# Contact area of a creeping pad without exponential asperity heights

A polishing pad held against a wafer before the platen starts carries a constant load and creeps. If its asperity heights are exponentially distributed, the real contact area is proportional to the creep compliance. I want to locate the step that needs the exponential, derive the first correction for a distribution of another shape, and evaluate that correction for a model pad during the hold.

## Premises I keep

The wafer is rigid and flat. The pad carries $\eta$ summits per unit nominal area, all with tip radius $R$. Their heights $z$ have the probability density $\phi(z)$. I measure heights from a plane that moves with the base of the asperities, so compression of the bulk of the pad is not counted. The wafer lies a distance $d(t)$ from this plane, and a decrease of $d$ is the approach of the mean planes. A summit with $z>d$ has the overlap $\delta=z-d$; for the others I set $\delta=0$.

- Each summit forms a frictionless, non-adhesive Hertz contact at small strain and does not displace its neighbours.
- The pad is isotropic and linearly viscoelastic, with a constant Poisson ratio $\nu$. Its plane-strain creep compliance is $J^*(t)=(1-\nu^2)J(t)$, where the tensile creep compliance $J(t)$ is positive and non-decreasing. For an elastic solid, $J^*=1/E^*$, with $E^*$ the plane-strain modulus.
- The summits carry the whole load, and the slurry carries none.
- The pad is undeformed until the nominal pressure $p$ is applied as a step. By $t=0$ I mean the instant after the step, and I write $d_0=d(0)$.

The real contact area is $A(t)$ and the nominal area is $A_0$.

## How far I get with any height distribution

The Lee–Radok solution holds for a contact whose radius $a$ does not decrease. It relates radius, overlap and force $F$ by

$$
a^2=R\,\delta,\qquad \frac43\sqrt R\;\delta(t)^{3/2}=\int_{0^-}^{t}J^*(t-t')\,dF(t'). \tag{1}
$$

This also covers a summit that first touches partway through the hold, since its $\delta$ and $F$ both vanish until then. To sum over summits I define the moments

$$
M_n(d)=\int_0^\infty u^n\,\phi(d+u)\,du,\qquad \frac{dM_n}{dd}=-nM_{n-1}\quad(n>0), \tag{2}
$$

and take those I use to be finite.

The force histories differ from summit to summit, but (1) is linear in $F$ and has the same kernel for all of them. I can therefore add the forces under the integral. Their sum per unit nominal area is the applied step, which gives

$$
\frac43\,\eta\sqrt R\;M_{3/2}\big(d(t)\big)=p\,J^*(t). \tag{3}
$$

Adding the areas $\pi a^2$ gives

$$
\frac{A(t)}{A_0}=\pi\eta R\,M_1\big(d(t)\big). \tag{4}
$$

Since $M_{3/2}$ decreases with $d$ and $J^*$ does not decrease with time, (3) makes $d(t)$ non-increasing. No contact shrinks, so the solution meets the condition on (1).

I have not yet used the shape of $\phi$. For any distribution, then, pressure and time enter through the single product $pJ^*(t)$, and the creeping pad has the contact area of an elastic pad of modulus $1/J^*(t)$.

## Where the exponential enters

Now let $\phi(z)=e^{-z/s}/s$ for $z\ge0$, with $d\ge0$. The density factorises, $\phi(d+u)=\phi(d)\,e^{-u/s}$, so that

$$
M_n=\Gamma(n+1)\,s^n\,e^{-d/s}.
$$

Equation (3) becomes $\eta\sqrt{\pi R}\,s^{3/2}e^{-d/s}=pJ^*$, and (4) becomes $A/A_0=\pi\eta Rs\,e^{-d/s}$. Dividing the second by the first, and comparing the first at two times, I obtain

$$
\frac{A(t)}{A_0}=p\sqrt{\frac{\pi R}{s}}\;J^*(t),\qquad d_0-d(t)=s\,L(t),\qquad L(t)\equiv\ln\frac{J^*(t)}{J^*(0)}. \tag{5}
$$

The factorisation did two jobs. It made $\ln M_{3/2}$ linear in $d$, which gave the logarithmic approach. It also made $M_1/M_{3/2}$ independent of $d$, which gave the proportionality of area and compliance. In terms of contacts, the mean area per contact, $\pi RM_1/M_0=\pi Rs$, stays fixed: existing contacts grow, but new small ones are added at just the rate that preserves the distribution of overlaps. Both jobs have to be redone for another distribution.

## Dropping it: a length and a curvature

A general distribution has no built-in decay length, so I must say what $s$ means before I can speak of a correction. I define it from the slope of $\ln M_{3/2}$ at the initial separation, and I let the dimensionless number $\kappa$ measure the curvature there. With the derivative rule in (2),

$$
s=-\left[\frac{d\ln M_{3/2}}{dd}\right]^{-1}_{d_0}=\frac{2M_{3/2}}{3M_{1/2}},\qquad
\kappa=-s^2\left[\frac{d^2\ln M_{3/2}}{dd^2}\right]_{d_0}=1-\frac{M_{3/2}M_{-1/2}}{3M_{1/2}^2}, \tag{6}
$$

with all moments taken at $d_0$. By (3), this $s$ equals $-\partial d_0/\partial\ln p$, the instantaneous approach per unit increase of $\ln p$. For exponential heights (6) returns the decay length and $\kappa=0$.

I write the approach as $d_0-d=sy$ and define

$$
G(y)=\ln\frac{M_{3/2}(d_0-sy)}{M_{3/2}(d_0)}=y-\frac{\kappa}{2}y^2+\dots \tag{7}
$$

My new premise is that $|\kappa|\ll1$ and $|\kappa|L\ll1$, and that the higher derivatives of $G$ are of higher order than $\kappa$.

**The approach.** Equation (3) now reads $G(y)=L$. Inverting to first order in $\kappa$,

$$
d_0-d(t)=s\left(L+\frac{\kappa}{2}L^2\right). \tag{8}
$$

**The area.** I need $M_1$ in terms of the same function $G$. Inserting (2), exchanging the order of integration and using $\int_0^u v^{-1/2}(u-v)^{1/2}\,dv=\pi u/2$, I find

$$
M_1(d)=\frac{2}{\pi}\int_0^\infty v^{-1/2}\,M_{1/2}(d+v)\,dv. \tag{9}
$$

The derivative rule gives $M_{1/2}(d_0-sy)=\frac{2}{3s}M_{3/2}(d_0)\,G'(y)\,e^{G(y)}$. I put $v=sw$ in (9), which shifts the argument from $y$ to $y-w$, and divide (4) by (3):

$$
\frac{A}{A_0}=p\sqrt{\frac{\pi R}{s}}\;J^*\,C(y),\qquad
C(y)=\frac{1}{\sqrt\pi}\int_0^\infty w^{-1/2}\,G'(y-w)\,e^{G(y-w)-G(y)}\,dw. \tag{10}
$$

No expansion has been made in (10). With (7), the factors in the integrand are

$$
G'(y-w)=1-\kappa(y-w),\qquad e^{G(y-w)-G(y)}=e^{-w}\left(1+\kappa yw-\frac{\kappa}{2}w^2\right)
$$

to first order. Under the normalised weight $w^{-1/2}e^{-w}/\sqrt\pi$, the mean of $w$ is $1/2$ and the mean of $w^2$ is $3/4$. Hence

$$
C=1+\kappa\left(-y+\frac12+\frac y2-\frac38\right)=1+\kappa\left(\frac18-\frac y2\right).
$$

In a term that already contains $\kappa$ I may replace $y$ by $L$. The corrected area is

$$
\frac{A(t)}{A_0}=p\sqrt{\frac{\pi R}{s}}\;J^*(t)\left[1+\frac{\kappa}{8}-\frac{\kappa}{2}\ln\frac{J^*(t)}{J^*(0)}\right]. \tag{11}
$$

The constant $\kappa/8$ cancels from the growth during the hold, which to the same order is

$$
\frac{A(t)}{A(0)}=\left[\frac{J^*(t)}{J^*(0)}\right]^{1-\kappa/2}. \tag{12}
$$

I can read the time-dependent term as a drift of the decay length. At a later separation the first definition in (6) gives $s/G'(y)\approx s(1+\kappa y)$. Putting this into the square root in (5) produces the factor $1-\kappa y/2$. For $\kappa>0$ the wafer thus sinks into a part of the distribution with a longer decay length: it travels farther than (5) predicts and gains less area.

## A check in closed form

To check the coefficients I take heights with a ceiling $z_m$ and a density $\phi\propto(z_m-z)^m$, with $m>-1$, over the range the wafer reaches. With $D=z_m-d$, the moments are beta integrals,

$$
M_n\propto\frac{\Gamma(n+1)}{\Gamma(n+m+2)}\,D^{\,n+m+1}.
$$

Writing $q=m+5/2$ and $D_0=z_m-d_0$, I get $s=D_0/q$, $G=q\ln(1+y/q)$ and $\kappa=1/q$. Equations (3) and (4) then give, without expansion,

$$
y=q\left(e^{L/q}-1\right),\qquad \frac{A(t)}{A(0)}=e^{(1-1/(2q))L},\qquad C(0)=\frac{\Gamma(q+1)}{\sqrt q\;\Gamma(q+1/2)}.
$$

For large $q$ the first expands to $L+\kappa L^2/2$ and the third to $1+\kappa/8$, in agreement with (8) and (11). The second is (12) as it stands. In the limit $m\to-1$ all summits have the same height, $\kappa=2/3$, and the exponent becomes $2/3$. This is what (1) gives for a single sphere under constant force.

## Size of the correction during the hold

I represent the polyurethane pad by a model whose parameters are all assumed, so the numbers below belong to that model. The summit heights are Gaussian about $z=0$, with an assumed standard deviation $\sigma$ = 5 µm. I assume $R$ = 50 µm and $\eta$ = 200 mm$^{-2}$. For the compliance I assume a standard linear solid,

$$
J^*(t)=\frac1{E_0^*}+\left(\frac1{E_\infty^*}-\frac1{E_0^*}\right)\left(1-e^{-t/\tau}\right),
$$

with $E_0^*$ = 200 MPa, $E_\infty^*$ = 80 MPa and $\tau$ = 20 s. The pad is held at $p$ = 20 kPa for 60 s before the platen starts.

For a Gaussian, $\phi'=-z\phi/\sigma^2$. Differentiating $M_{3/2}$ twice under the integral sign turns (6) into

$$
s=\frac{\sigma^2}{\bar z},\qquad \kappa=\frac{\sigma^2-V}{\bar z^{\,2}}. \tag{13}
$$

Here $\bar z$ and $V$ are the mean and variance of the summit height under the weight $(z-d_0)^{3/2}\phi(z)$, that is, weighted by the initial force on each summit. Since $V>0$, we have $\kappa<\sigma^2/\bar z^{\,2}$: the farther out in the tail the load is carried, the tighter the bound on the correction.

Solving (3) at $t=0$ gives $d_0/\sigma$ = 2.12 and $\bar z/\sigma$ = 2.91. From these, $s$ = 1.72 µm and $\kappa$ = 0.0952. The exponent in (12) is 0.952 in place of 1.

The table compares three calculations. "Exponential" is (5), with $s$ from (6). "First order" is (11) for the area and (8) for the approach. "Gaussian" is the numerical solution of (3) and (4) with no expansion.

| $t$ (s) | $J^*(t)/J^*(0)$ | $A/A_0$, exponential (%) | $A/A_0$, first order (%) | $A/A_0$, Gaussian (%) | Approach, exponential (µm) | Approach, first order (µm) | Approach, Gaussian (µm) |
|---|---|---|---|---|---|---|---|
| 0 | 1 | 0.0956 | 0.0968 | 0.0967 | 0 | 0 | 0 |
| 10 | 1.59 | 0.1521 | 0.1505 | 0.1504 | 0.797 | 0.815 | 0.815 |
| 30 | 2.17 | 0.2070 | 0.2019 | 0.2016 | 1.327 | 1.376 | 1.380 |
| 60 | 2.43 | 0.2319 | 0.2249 | 0.2245 | 1.522 | 1.586 | 1.592 |

Just after loading, the first-order area lies 1.2 % above the exponential value. The correction in (11) changes sign at $L=1/4$, which this pad reaches after 4.2 s. At platen start the first-order area lies 3.0 % below the exponential value, and the Gaussian area lies 3.2 % below it. The approach is then larger than the exponential value by 4.2 % at first order and by 4.6 % in the Gaussian solution. The first-order terms reproduce both departures at platen start to within a fifth of their size, which tests the truncation in (7) for this case.

Equations (8) and (11) put the relative departures from (5) at $\kappa L/2$ for the approach and $\kappa/8-\kappa L/2$ for the area, and I plot both through the hold for $\kappa$ = 0.0952 and $\tau$ = 20 s, with the Gaussian solutions of the table as points. The approach runs increasingly ahead of the exponential value, while the area starts above it and falls below it after 4.2 s. Both curves flatten as the compliance saturates, and the Gaussian points stay close to them, lying slightly farther from zero late in the hold.

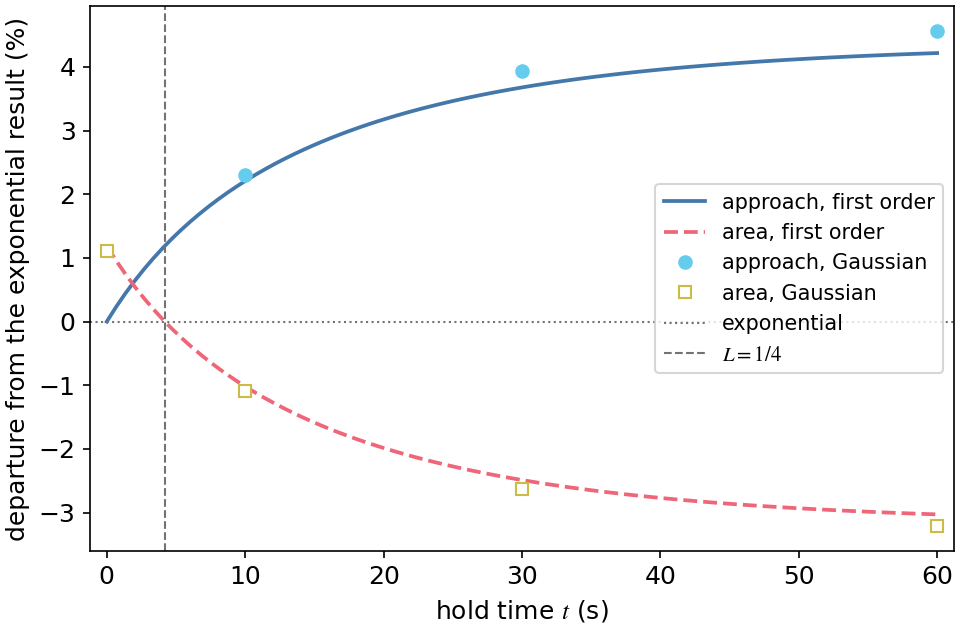

Holding longer cannot increase the correction much. In this model $L$ is bounded by $\ln(E_0^*/E_\infty^*)$. The quantity $\kappa L/2$, which to first order in $\kappa$ is both the relative excess of the approach and the relative deficit of the area growth $A(t)/A(0)$, therefore stays below 4.4 %.

## What follows for using the result

The corrections are this small because $s$ was matched by (6). If I inserted the standard deviation $\sigma$ for $s$ in (5), I would multiply the predicted area by $\sqrt{s/\sigma}$ = 0.59 and the predicted approach by $\sigma/s$ = 2.9. Each of these errors is more than five times the corresponding curvature correction at platen start.

If I use (5) backwards to infer the compliance, the curvature biases the two routes in opposite directions. The area growth returns $L-\kappa L/2$ in place of $L$, and the approach returns $L+\kappa L^2/2$. Applied to the Gaussian solution at platen start, they give compliance ratios of 2.32 and 2.53, on either side of the true model value of 2.43. To first order their difference isolates the curvature:

$$
\frac{d_0-d(t)}{s}-\ln\frac{A(t)}{A(0)}=\frac{\kappa}{2}\,L\,(1+L).
$$

Under the premises I kept, this difference vanishes throughout the hold for exponential heights. Under the additional premise stated after (7), a nonzero value gives $\kappa$ to first order once $s$ and the compliance ratio are known.